# Interface-trap density from the subthreshold swing shift

**Result.** Let ageing add a trap density $\Delta D_{it}$ (per area and energy), flat in energy, and leave the depletion capacitance unchanged. The subthreshold swing then rises by

$$\Delta S=\ln 10\,\frac{kT}{q}\,\frac{q^2\Delta D_{it}}{C_{ox}} .$$

## Model: one surface node

Conventions: $q>0$; capacitances are per area; $S=dV/d\log_{10}I$. The gate voltage $V$ and the surface potential $\psi$ are measured from a reference point in the subthreshold range. Trap energies $E$ are measured from the Fermi level at that point.

Premises, for an n-channel device at fixed drain bias:

1. The current is $I=I_0e^{q\psi/kT}$, with $I_0$ independent of $\psi$. Ageing may change $I_0$.
2. The depletion charge changes by $-C_d\psi$, with constant $C_d$. Changes of the mobile charge are left out of the charge balance.
3. Traps are independent, hold zero or one electron each, and stay in equilibrium with the channel Fermi level. Raising $\psi$ lifts this level by $q\psi$ through the trap spectrum.
4. The trap density $D$ is flat over all energies.

**Trap filling.** With $f(E)=1/(1+e^{E/kT})$, the number of electrons added per area is

$$\delta n=D\int_{-\infty}^{\infty}\left[f(E-q\psi)-f(E)\right]dE=D\,q\psi .$$

This is linear in $\psi$ at any $T>0$. Each added electron changes the charge by $-q$, for donor and acceptor traps alike.

**Charge balance.** The oxide voltage supplies both charges:

$$V=\psi+\frac{C_d\psi+q\,\delta n}{C_{ox}}=\psi\left(1+\frac{C_d+q^2D}{C_{ox}}\right).$$

Fixed charge created by ageing adds a constant to $V$ and drops out of the slope.

**Swing.** Premise 1 gives $d\psi/d\log_{10}I=\ln 10\,kT/q$, so

$$S=\ln 10\,\frac{kT}{q}\left(1+\frac{C_d+q^2D}{C_{ox}}\right).$$

Subtract the swing at $D=D_0$ from that at $D=D_0+\Delta D_{it}$. The terms in $1$, $C_d$ and $D_0$ cancel, which leaves the result. Solved for the density, it reads

$$\Delta D_{it}=\frac{C_{ox}\,\Delta S}{\ln 10\;q\,kT}.$$

## Numbers

Model InGaAs transistor with 5 nm Al₂O₃ at 300 K. Assumed parameters:

- relative oxide permittivity 8
- $C_d/C_{ox}=$ 0.2
- initial trap density $D_0=$ 10¹² cm⁻² eV⁻¹
- added trap density $\Delta D_{it}=$ 2 × 10¹² cm⁻² eV⁻¹

| Quantity | Value |
|---|---|
| $C_{ox}=\varepsilon_0\varepsilon_r/t_{ox}$ | 0.0142 F/m² |
| $q^2\Delta D_{it}/C_{ox}$ | 0.226 |
| Fresh swing | 78.2 mV per decade |
| Aged swing | 91.6 mV per decade |
| $\Delta S$ | 13.5 mV per decade |

Inverse use: a made-up reading $\Delta S=$ 20 mV per decade gives $\Delta D_{it}=$ 2.97 × 10¹² cm⁻² eV⁻¹ in this model.

## Comparison with the general statement

Now let the added density $\Delta D_{it}(E)$ have any shape for which the integral below converges. Keep premises 1 to 3 and compare swings at equal $\psi$. Differentiating the trap filling gives

$$\Delta S(\psi)=\ln 10\,\frac{q\,kT}{C_{ox}}\int_{-\infty}^{\infty}\Delta D_{it}(E)\left[-f'(E-q\psi)\right]dE .$$

The weight $-f'$ has unit area, so a flat density returns the one-node result. The weight also has thermal width: the swing samples traps on both sides of the Fermi level.

**Finite band.** Let the added density equal $\Delta D_{it}$ for $-a<E<b$ and zero outside. The band then holds

$$n=\Delta D_{it}\,kT\,\ln\frac{1+e^{(a+q\psi)/kT}}{1+e^{(q\psi-b)/kT}}$$

electrons per area. Let $m_1=a+q\psi$ and $m_2=b-q\psi$ be the distances from the Fermi level to the two band edges. Differentiation gives $\Delta S(\psi)=g\,\Delta S$, where $\Delta S$ is the flat-density value and

$$g=1-\frac{1}{1+e^{m_1/kT}}-\frac{1}{1+e^{m_2/kT}} .$$

Take an assumed sweep of the Fermi level over 120 meV, with the band reaching a margin $m$ beyond each end. At either end of the sweep one distance is $m$ and the other is $m$ plus the sweep width:

| Margin $m$ (meV) | $g$ at the sweep ends | Swing rise there (mV per decade) |
|---|---|---|
| 0 | 0.490 | 6.60 |
| 50 | 0.872 | 11.7 |
| 100 | 0.979 | 13.2 |

A band that ends where the sweep ends therefore gives less than half the flat-density rise at those points.

Without a margin, the swing rise peaks at mid-sweep and drops towards both ends. The curves show $g\,\Delta S$ against the position of the Fermi level within the 120 meV sweep for the three margins of the table, with $T=$ 300 K and the oxide and added trap density of the model transistor held fixed. A wider margin brings the rise closer to the flat-density value, marked by the horizontal line, and makes it more uniform over the sweep.

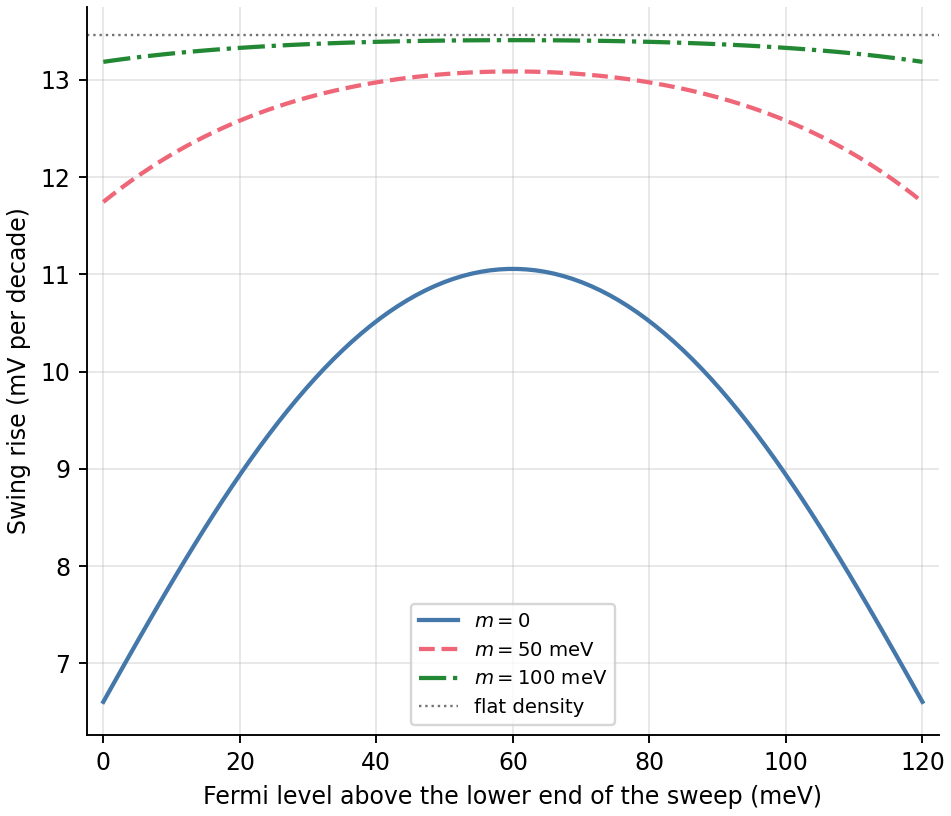

**Required margin.** Throughout the sweep both distances are at least $m$, hence

$$\tanh\frac{m}{2kT}\le g<1 .$$

A shortfall of at most $\delta$ is guaranteed by

$$m\ge kT\ln\frac{2-\delta}{\delta}.$$

For $\delta=$ 1 % at 300 K this is 137 meV. "Flat over the swept range" thus means flat over the sweep plus a thermal margin at each end. As both margins grow without bound, $g\to1$ and the finite band reproduces the one-node result.